# Energy gradient of a trial wavefunction as a covariance

## Statement

Let $\Psi$ be a square-integrable trial function that depends smoothly on a real parameter $p$, and let $H$ be hermitian and independent of $p$. Assume that $\Psi$ and $\partial_p\Psi$ lie in the domain of $H$ and that derivatives may be taken under the integrals. Define

$$O=\partial_p\ln\Psi,\qquad E_L=\frac{H\Psi}{\Psi},\qquad \langle f\rangle=\frac{\int|\Psi|^2 f}{\int|\Psi|^2},\qquad E=\langle E_L\rangle .$$

Then

$$\boxed{\;\frac{dE}{dp}=2\,\mathrm{Re}\big[\langle O^*E_L\rangle-\langle O^*\rangle\langle E_L\rangle\big]\;}$$

If $O$ stays bounded, the variance of the sampled covariance tends to zero as $\langle|E_L-E|^2\rangle\to0$. At an eigenstate it is zero.

## Setting

Hartree atomic units are used: lengths in bohr, energies in hartree, $b$ in inverse bohr. Two protons are fixed at distance $R$ = 1.4. The model singlet has the spatial function

$$\Psi=e^{-\alpha(r_1^2+r_2^2)+u(r)},\qquad u=\frac{r}{2(1+br)},\qquad O=\partial_b u=-\frac{r^2}{2(1+br)^2},$$

with $r=|\mathbf r_1-\mathbf r_2|$ and positions measured from the bond midpoint. The exponent $\alpha$ = 0.4 and the starting value $b$ = 0.2 are assumed. All energies below belong to this model function.

## Wrong attempt (its result is false)

> Scale $\Psi$ so that $\int|\Psi|^2=1$ at the current $p$. Then
>
> $$E=\int\Psi^*H\Psi .\tag{1}$$
>
> Differentiate and use hermiticity:
>
> $$\frac{dE}{dp}=2\,\mathrm{Re}\int(\partial_p\Psi)^*H\Psi=2\,\mathrm{Re}\langle O^*E_L\rangle .\tag{2}$$
>
> In the setting this gives $dE/db$ = 2.06 hartree bohr, so $b$ should be lowered.

**This answer is wrong, in size and in sign.**

## Symptom

The difference quotient of the energy itself,

$$\frac{8[E(b+\delta)-E(b-\delta)]-[E(b+2\delta)-E(b-2\delta)]}{12\,\delta},$$

with $\delta$ = 0.005 gives −0.0761 hartree bohr. The energy falls when $b$ is raised.

A second symptom needs no difference quotient. Adding a constant $C$ to $H$ leaves $dE/dp$ unchanged, but it changes (2) by $2C\,\mathrm{Re}\langle O\rangle$. The proton repulsion $1/R$, which does not depend on $b$, alone contributes −1.57 hartree bohr to the wrong answer.

## Faulty line

Line (1) holds at one value of $p$, whereas (2) differentiates it as if it held in a neighbourhood. The norm $N=\int|\Psi|^2$ changes at the rate $\partial_pN=2N\,\mathrm{Re}\langle O\rangle$. Here $O<0$ for every $r>0$, so this rate is not zero.

## Mended derivation

Write $E=A/N$ with $A=\int\Psi^*H\Psi$. Hermiticity and $\partial_p\Psi=O\Psi$ give

$$\partial_pA=2N\,\mathrm{Re}\langle O^*E_L\rangle,\qquad \partial_pN=2N\,\mathrm{Re}\langle O^*\rangle .$$

The quotient rule gives

$$\frac{dE}{dp}=\frac{\partial_pA}{N}-E\,\frac{\partial_pN}{N}=2\,\mathrm{Re}\langle O^*E_L\rangle-2E\,\mathrm{Re}\langle O^*\rangle .$$

Since $E=\langle E_L\rangle$ is real, this is the boxed formula.

Differentiating $\langle E_L\rangle$ directly also produces the term

$$\langle\partial_pE_L\rangle=\langle OE_L^*\rangle-\langle OE_L\rangle=-2i\langle O\,\mathrm{Im}E_L\rangle .$$

It vanishes for real $\Psi$ and real $H$. For complex $\Psi$ it combines with the derivative of the weight, $2\langle(\mathrm{Re}\,O)E_L\rangle-2E\,\mathrm{Re}\langle O\rangle$, to give the same result.

## Proof of the zero-variance property

For $M\ge2$ independent configurations drawn from $|\Psi|^2$, with sample means $\bar O$ and $\bar E$, the estimator

$$G=\frac{2}{M-1}\,\mathrm{Re}\sum_{i=1}^{M}(O_i-\bar O)^*(E_{L,i}-\bar E)$$

has mean $dE/dp$. Suppose $|O-c|\le B$ for some constant $c$. The Cauchy–Schwarz inequality, with $\sum|O_i-\bar O|^2\le\sum|O_i-c|^2\le MB^2$, gives

$$\mathrm{Var}\,G\le\langle G^2\rangle\le\frac{4MB^2}{M-1}\,\langle|E_L-E|^2\rangle .$$

With $B$ fixed, the right side vanishes with the variance of the local energy. For the Padé factor, $-1/(2b^2)<O\le0$, so $B=1/(4b^2)$ serves. At an eigenstate every $E_{L,i}$ equals $E$, and $G=0$ for every sample.

A one-electron ion of nuclear charge $Z$ shows the contrast. For $\Psi=e^{-\zeta r}$, with $r$ now the distance to the nucleus and $p=\zeta$, one has $O=-r$. This is unbounded, so the variance is computed directly. The single-configuration term

$$2(O-\langle O\rangle)(E_L-E)=2(\zeta-Z)\Big(\frac{3}{2\zeta}-r\Big)\Big(\frac1r-\zeta\Big)$$

has mean $\zeta-Z$ and variance $6(\zeta-Z)^2$. At the eigenstate $\zeta=Z$ both vanish, while the wrong term $2OE_L=Z^2r$ keeps mean $3Z/2$ and variance $3Z^2/4$.

The single-configuration variance of the covariance term is compared with that of the wrong term, which for general $\zeta$ is $2OE_L=\zeta^2r-2(\zeta-Z)$ and has variance $3\zeta^2/4$. Both are plotted against $\zeta/Z$ and divided by $Z^2$, so the curves hold for every $Z$. Only the covariance term loses its scatter at the eigenstate; far enough from it on either side, it scatters more than the wrong term.

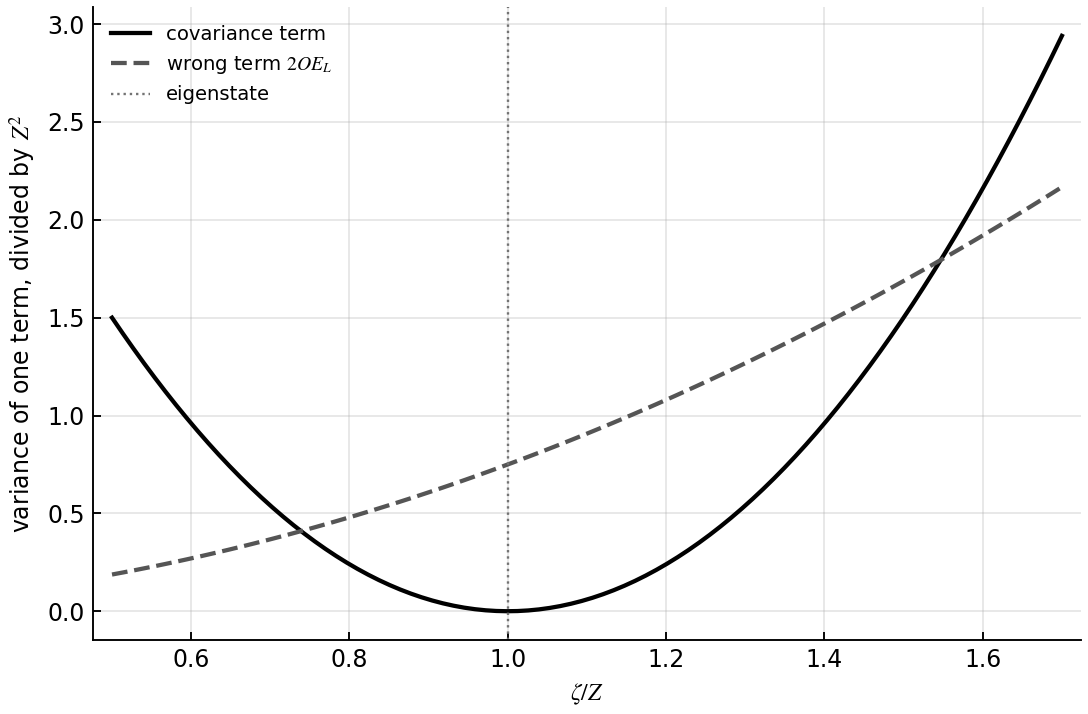

## Size of the error

**Reduction to one dimension.** Let $\mathbf X=(\mathbf r_1+\mathbf r_2)/2$, $d=R/2$ and $w=-\alpha r^2/2+u$. Because $r_1^2+r_2^2=2X^2+r^2/2$, $|\Psi|^2=e^{-4\alpha X^2}e^{2w(r)}$. The kinetic operator is $-\tfrac14\nabla_X^2-\nabla_r^2$. Averaging $E_L$ at fixed $r$ over $\mathbf X$ and over the direction of $\mathbf r_1-\mathbf r_2$ gives

$$\varepsilon(r)=\frac{3\alpha}{2}-\Big(w''+\frac{2w'}{r}+w'^2\Big)+\frac1r-4v(r)+\frac1R,$$

$$v=\frac{F(d+r/2)-F(d-r/2)}{rd},\qquad F(s)=s\,\mathrm{erf}(2\sqrt\alpha\,s)+\frac{e^{-4\alpha s^2}}{2\sqrt{\pi\alpha}} .$$

The first term is the mean of $3\alpha-4\alpha^2X^2$ with $\langle X^2\rangle=3/(8\alpha)$. The four attractions have equal means by symmetry. For each, the average over $\mathbf X$ turns the inverse distance into $\mathrm{erf}(2\sqrt\alpha\,s)/s$, where $s^2=d^2+r^2/4-rd\mu$ and $\mu$ is the cosine of the angle between the two vectors. Averaging over $\mu$ with $2s\,ds=-rd\,d\mu$ and $F'(s)=\mathrm{erf}(2\sqrt\alpha\,s)$ gives $v$.

Since $O$ depends on $r$ alone, with $P=r^2e^{2w}$,

$$\langle E_L\rangle=\frac{\int_0^\infty P\varepsilon\,dr}{\int_0^\infty P\,dr},\qquad \langle OE_L\rangle=\frac{\int_0^\infty PO\varepsilon\,dr}{\int_0^\infty P\,dr} .$$

**Values.** The second row uses another assumed $b$. Gradients are in hartree bohr.

| $b$ | $E$ (hartree) | Covariance | Difference quotient | Wrong formula (2) |
|---|---|---|---|---|
| 0.2 | -0.9690 | −0.0761 | −0.0761 | 2.06 |
| 0.5 | -0.9723 | 0.0158 | 0.0158 | 0.928 |

At $b$ = 0.2, $\langle O\rangle$ = −1.10 bohr. The error, wrong minus correct, is

$$2\langle O\rangle\langle E_L\rangle$$

= 2.13 hartree bohr, which is 28.0 times the magnitude of the correct gradient. The covariance changes sign between the two rows, so by continuity $E(b)$ has a stationary point between them. Formula (2) is positive in both rows and, at the first, sends a descent step away from that point.